## Choosing a substrate for branched twins

Ferroelastic twins held on a substrate may run straight to the interface or branch into finer twins near it. Branching adds wall area but reduces the misfit strain at the interface. It pays most when that strain is costly, as it is for long twins on a stiff substrate.

The map compares straight twins with one trial branching pattern in a simplified elastic model, using rough values for barium titanate.

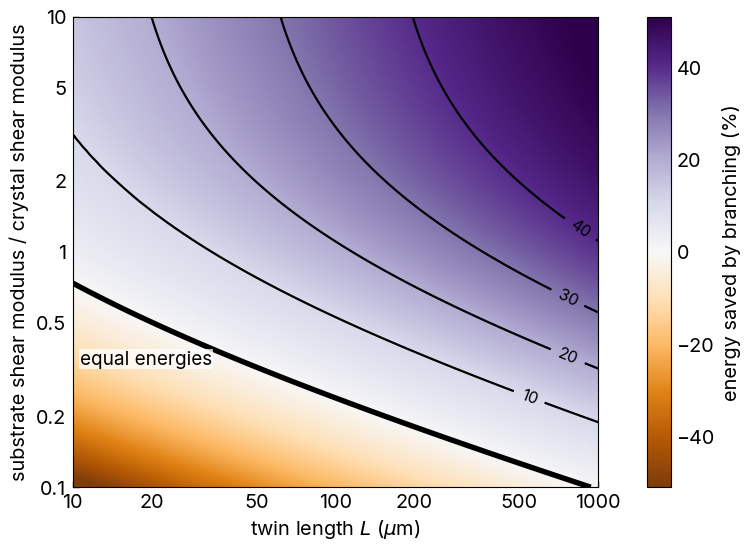

Suppose 100 μm twins are to favour branching by 30%. Go up from 100 μm to the contour marked 30 and read the stiffness ratio on the left. It is about three times the ratio needed for 20%.

Another threefold increase does not reach 40%: that contour leaves the top of the map at a greater length. A substrate with stiffness ratio $r$ leaves a fraction $r/(1+r)$ of the misfit energy that a rigid one would cause at the same twin width. Beyond $r=3$, only the last quarter remains to be gained. For 40%, choose longer twins.

To favour straight twins, choose a point below the thick line. Leave a margin: a better branching pattern would lower the line. For branching, stay well above it: in a real crystal, the strained layer is probably cheaper than modelled, so branching may save less, or nothing.